# Silicon consumed by meltback into liquid gallium

**The statement under comment.** Excess gallium of equivalent thickness $h_{Ga}$ lies on silicon at a temperature $T$ below the melting point $T_m$ of silicon. At saturation it has dissolved a silicon layer of thickness

$$h_{Si}=h_{Ga}\,\frac{V_{Si}}{V_{Ga}}\,\frac{x}{1-x},\qquad (1)$$

$$x=\exp\!\left[-\frac{H_f}{R}\left(\frac1T-\frac1{T_m}\right)\right].\qquad (2)$$

Here $x$ is the mole fraction of silicon in the liquid, $V_{Si}$ the molar volume of solid silicon, $V_{Ga}$ that of liquid gallium, $H_f>0$ the molar enthalpy of fusion of silicon, and $R$ the gas constant.

**Premises.**

- **P1.** Temperature and pressure are uniform and fixed, and no gallium or silicon leaves the system.
- **P2.** The solid silicon is pure: it takes up no gallium.
- **P3.** The liquid is an ideal mixture of gallium and silicon. The GaAs next to it exchanges no matter with it. Comment 8 lifts this second part.
- **P4.** The enthalpy of melting of silicon keeps the value $H_f$ between $T$ and $T_m$. Comment 5 shows what this premise removes.
- **P5.** Interface energies and elastic energies are left out of the Gibbs energy.
- **P6.** The silicon supply exceeds the amount dissolved, and the system reaches equilibrium.

All amounts $n$ below are moles per unit area of substrate.

## Comment 1. On "equivalent thickness"

The equivalent thickness is an amount of substance written as a length. If $n_G$ is the amount of excess gallium per area, then

$$h_{Ga}=n_G V_{Ga}.\qquad (3)$$

It is the thickness that this gallium would have as a uniform layer of pure liquid. The definition holds equally for a film and for droplets, because it refers to the average over the substrate.

The word "excess" fixes which gallium is counted. Let gallium arrive for a time $t$ at the rate $J_{Ga}$ and arsenic be incorporated at the rate $J_{As}<J_{Ga}$, both in moles per area and time. Solid GaAs binds one gallium atom per arsenic atom. If no gallium is lost, the amount left over is

$$n_G=(J_{Ga}-J_{As})\,t .$$

The silicon thickness is defined in the same way, but with the solid as reference. If $n_S$ moles of silicon per area have left the substrate, the solid has lost

$$h_{Si}=n_S V_{Si}.\qquad (4)$$

Each molar volume therefore belongs to a pure phase. The volume of the mixed liquid does not enter, so no assumption about volume change on mixing is needed.

## Comment 2. On the factor $x/(1-x)$

The mole fraction counts the dissolved silicon in its denominator as well as in its numerator:

$$x=\frac{n_S}{n_S+n_G}.$$

Multiplying out gives $x\,n_S+x\,n_G=n_S$, hence $n_S(1-x)=x\,n_G$ and

$$n_S=n_G\,\frac{x}{1-x}.\qquad (5)$$

The conserved quantity is the gallium, not the total amount of liquid. The liquid grows while it dissolves silicon, and the added liquid must be saturated too. Writing $n_S=x\,n_G$ would leave out this growth and make the result too small by the factor $1-x$.

Inserting (5) into (4), and $n_G=h_{Ga}/V_{Ga}$ from (3), gives

$$h_{Si}=V_{Si}\,\frac{h_{Ga}}{V_{Ga}}\,\frac{x}{1-x},$$

which is (1). This half of the result is conservation of matter and holds for any value of $x$. The value at saturation needs thermodynamics.

## Comment 3. On "saturation"

At fixed temperature and pressure, equilibrium is the minimum of the Gibbs energy. Let $N$ be the silicon initially present as solid and $n$ the part that has dissolved. Write $g_s$ and $g_l$ for the molar Gibbs energies of pure solid and pure liquid silicon at $T$, and $\Delta g=g_l-g_s$. By P2, P3 and P5, the Gibbs energy per area, measured from the undissolved state, is

$$G(n)-G(0)=n\,\Delta g+RT\left[n\ln\frac{n}{n+n_G}+n_G\ln\frac{n_G}{n+n_G}\right].\qquad (6)$$

The first term is the cost of turning solid silicon into pure liquid silicon. The second is the Gibbs energy of ideal mixing.

To differentiate the bracket, split the logarithms. The derivative of $n\ln n-n\ln(n+n_G)$ is

$$\ln n+1-\ln(n+n_G)-\frac{n}{n+n_G},$$

and the derivative of $n_G\ln n_G-n_G\ln(n+n_G)$ is $-n_G/(n+n_G)$. The terms without logarithms add up to

$$1-\frac{n+n_G}{n+n_G}=0 .$$

What remains is

$$\frac{dG}{dn}=\Delta g+RT\ln\frac{n}{n+n_G}.\qquad (7)$$

The gallium term thus contributes to the slope although the amount of gallium is fixed: adding silicon dilutes the gallium, and this contribution cancels the extra terms from the silicon.

Setting (7) to zero at $n=n_S$ gives the saturation condition

$$\ln x=-\frac{\Delta g}{RT}.\qquad (8)$$

The second derivative is

$$\frac{d^2G}{dn^2}=RT\left(\frac1n-\frac1{n+n_G}\right)=\frac{RT\,n_G}{n(n+n_G)}>0,$$

so the stationary point is a minimum and there is one at most. It exists when $\Delta g>0$: the slope (7) tends to $-\infty$ for $n\to0$ and to $\Delta g$ for $n\to\infty$, so it crosses zero.

Two consequences follow from the sign of the slope. Pure liquid gallium on silicon is out of equilibrium at every $T>0$ under these premises, since the slope at $n\to0$ is negative. And if the supply $N$ is smaller than the $n_S$ of (5), the slope is negative over the whole range $0<n<N$, so all the silicon dissolves. This is why P6 is needed.

## Comment 4. On the fusion enthalpy far below the melting point

Equation (8) contains the Gibbs energy of pure liquid silicon at $T<T_m$. This liquid is a reference state, less stable than the solid, and its Gibbs energy follows by continuation from $T_m$.

Let $\Delta H$ and $\Delta S$ be the molar enthalpy and entropy of melting at $T$. Then $\Delta g=\Delta H-T\Delta S$, and at constant pressure $d\Delta g/dT=-\Delta S$. Therefore

$$\frac{d}{dT}\frac{\Delta g}{T}=-\frac{\Delta S}{T}-\frac{\Delta g}{T^2}=-\frac{T\Delta S+\Delta g}{T^2}=-\frac{\Delta H}{T^2}.\qquad (9)$$

At the melting point solid and liquid are in equilibrium, so $\Delta g(T_m)=0$. Integrating (9) from $T$ to $T_m$ gives

$$0-\frac{\Delta g(T)}{T}=-\int_T^{T_m}\frac{\Delta H(T')}{T'^2}\,dT' .$$

With $\Delta H=H_f$ from P4,

$$\frac{\Delta g(T)}{T}=H_f\left(\frac1T-\frac1{T_m}\right).\qquad (10)$$

This is positive for $T<T_m$, as comment 3 requires. Inserting (10) into (8) gives

$$\ln x=-\frac{H_f}{R}\left(\frac1T-\frac1{T_m}\right),$$

which is (2). The derivation of (1) and (2) is complete.

The fusion enthalpy of gallium and its melting point do not appear. Gallium is liquid before and after the dissolution, so its pure-phase Gibbs energy drops out of the difference (6).

## Comment 5. On what a constant $H_f$ removes

Suppose the molar heat capacity of liquid silicon exceeds that of the solid by a constant $\Delta c$. Then $\Delta H(T')=H_f+\Delta c\,(T'-T_m)$, and the integral of comment 4 becomes

$$\frac{\Delta g}{T}=H_f\left(\frac1T-\frac1{T_m}\right)+\Delta c\left[\ln\frac{T_m}{T}+1-\frac{T_m}{T}\right].\qquad (11)$$

Put $u=T_m/T>1$. Since $\ln u<u-1$ for $u\neq1$, the square bracket is negative. A positive $\Delta c$ therefore lowers $\Delta g$ and raises $x$ above (2), and a negative $\Delta c$ does the opposite. P4 amounts to $\Delta c=0$.

## Comment 6. On why silicon dissolves below its melting point

The gain can be computed from (6). At saturation $n=n_S$, the two mole fractions are $x$ and $1-x$, and $\Delta g=-RT\ln x$ by (8). Hence

$$G(n_S)-G(0)=-n_SRT\ln x+RT\left[n_S\ln x+n_G\ln(1-x)\right]=n_GRT\ln(1-x)<0.\qquad (12)$$

The cost of melting cancels against the mixing term of the silicon. What is left is the dilution term of the gallium, which equals the total Gibbs energy change from the undissolved state to saturation.

## Comment 7. On the temperature dependence

Equation (2) gives $1/x=e^{\Lambda}$ with

$$\Lambda=\frac{H_f}{R}\left(\frac1T-\frac1{T_m}\right).$$

Since $x/(1-x)=1/(1/x-1)$, the result takes the form

$$h_{Si}=h_{Ga}\,\frac{V_{Si}}{V_{Ga}}\,\frac{1}{e^{\Lambda}-1}.\qquad (13)$$

As $T$ approaches $T_m$ from below, $\Lambda\to0$ and $h_{Si}$ grows without bound, so P6 then fails for any finite silicon supply.

Take $h_{Ga}$ and the ratio of molar volumes as constants. With $d\Lambda/dT=-H_f/(RT^2)$,

$$\frac{d\ln h_{Si}}{dT}=-\frac{e^{\Lambda}}{e^{\Lambda}-1}\,\frac{d\Lambda}{dT}=\frac{H_f}{RT^2(1-x)}.\qquad (14)$$

The last step uses $e^{\Lambda}/(e^{\Lambda}-1)=1/(1-x)$. Because $d(1/T)=-dT/T^2$, a plot of $\ln h_{Si}$ against $1/T$ has the local slope $-H_f/[R(1-x)]$. Reading the fusion enthalpy straight from this slope gives $H_f/(1-x)$, which is too large. A plot of $\ln x$ has the slope $-H_f/R$.

## Comment 8. On arsenic in the liquid

Now let the liquid also dissolve GaAs, and let $y$ be the mole fraction of arsenic in the final liquid. The liquid remains ideal, and the solid GaAs remains stoichiometric and free of silicon.

The saturation value of $x$ does not change. The mixing term is now $RT\sum_i n_i\ln(n_i/n_t)$, where $n_t$ is the total amount of liquid. Its derivative with respect to the amount of silicon is $RT$ times

$$\ln x+1-\sum_i\frac{n_i}{n_t}=\ln x,$$

so (8) and (2) stand.

The matter balance does change. Dissolving GaAs adds equal amounts of gallium and arsenic, so the conserved excess is the difference of the two amounts in the liquid:

$$n_G=(1-x-y)\,n_t-y\,n_t=(1-x-2y)\,n_t .$$

With $n_S=x\,n_t$ and $1-x-2y>0$, equations (3) and (4) give

$$h_{Si}=h_{Ga}\,\frac{V_{Si}}{V_{Ga}}\,\frac{x}{1-x-2y}.\qquad (15)$$

At a given excess $h_{Ga}$, dissolved arsenic increases the silicon loss, because the GaAs that dissolves enlarges the liquid. For $y=0$, equation (15) returns to (1).

## Comment 9. On droplets and pits

Equation (1) gives an average over the substrate. Let droplets cover the area fraction $f$, and let silicon dissolve beneath them alone, leaving pits with flat floors and vertical walls of depth $d$. The removed volume per substrate area is $f\,d$, and by (4) it equals $h_{Si}$. Hence

$$d=\frac{h_{Si}}{f}.\qquad (16)$$

Gathering the same gallium into fewer covered places leaves the total loss unchanged and deepens the pits in inverse proportion to $f$.

## Comment 10. Excess gallium during growth of GaAs on silicon

Take a model of GaAs growth on a silicon wafer at 650 °C, that is $T=$ 923.15 K. The excess gallium has the equivalent thickness $h_{Ga}=$ 100 nm, the wafer is 0.5 mm thick, and droplets cover the fraction $f=$ 0.2 of the surface. The liquid is taken free of arsenic, $y=0$.

The material parameters of the model are assumed round values:

| Assumed parameter | Value |
|---|---|
| $H_f$ | 50 kJ/mol |
| $T_m$ | 1700 K |
| $V_{Si}$ | 12 cm³/mol |
| $V_{Ga}$ | 11.5 cm³/mol |

The exponent is $\Lambda=$ 2.98, so (2) gives the saturation mole fraction $x=$ 0.0510. The ratio of dissolved silicon to gallium is $x/(1-x)=$ 0.0537. Equation (1) then gives

$$h_{Si}=5.60\ \text{nm}.$$

This is less than the wafer thickness, so the supply condition P6 is met. Under the droplets, (16) gives pits of depth $d=$ 28.0 nm.

By (12), the Gibbs energy changes by −3.49 J/m² during the dissolution. By (14), the relative increase of $h_{Si}$ with temperature is 0.00744 per kelvin at this temperature. These numbers belong to the model with its assumed parameters.

The step from $x$ to $x/(1-x)$ in (5), which accounts for the growth of the liquid, is illustrated by plotting the dissolved silicon thickness against temperature with either factor, for $h_{Ga}=$ 100 nm and the material parameters of the table. The two curves nearly coincide at low temperature and separate towards the melting point of silicon. There the thickness from (1) rises steeply, while the one with $x$ alone stays below $h_{Ga}V_{Si}/V_{Ga}=$ 104 nm.

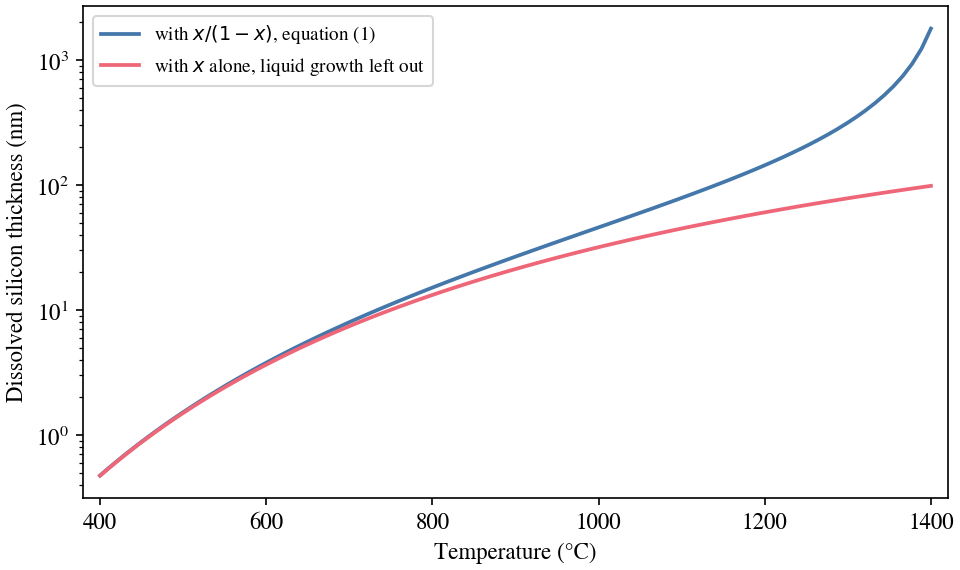

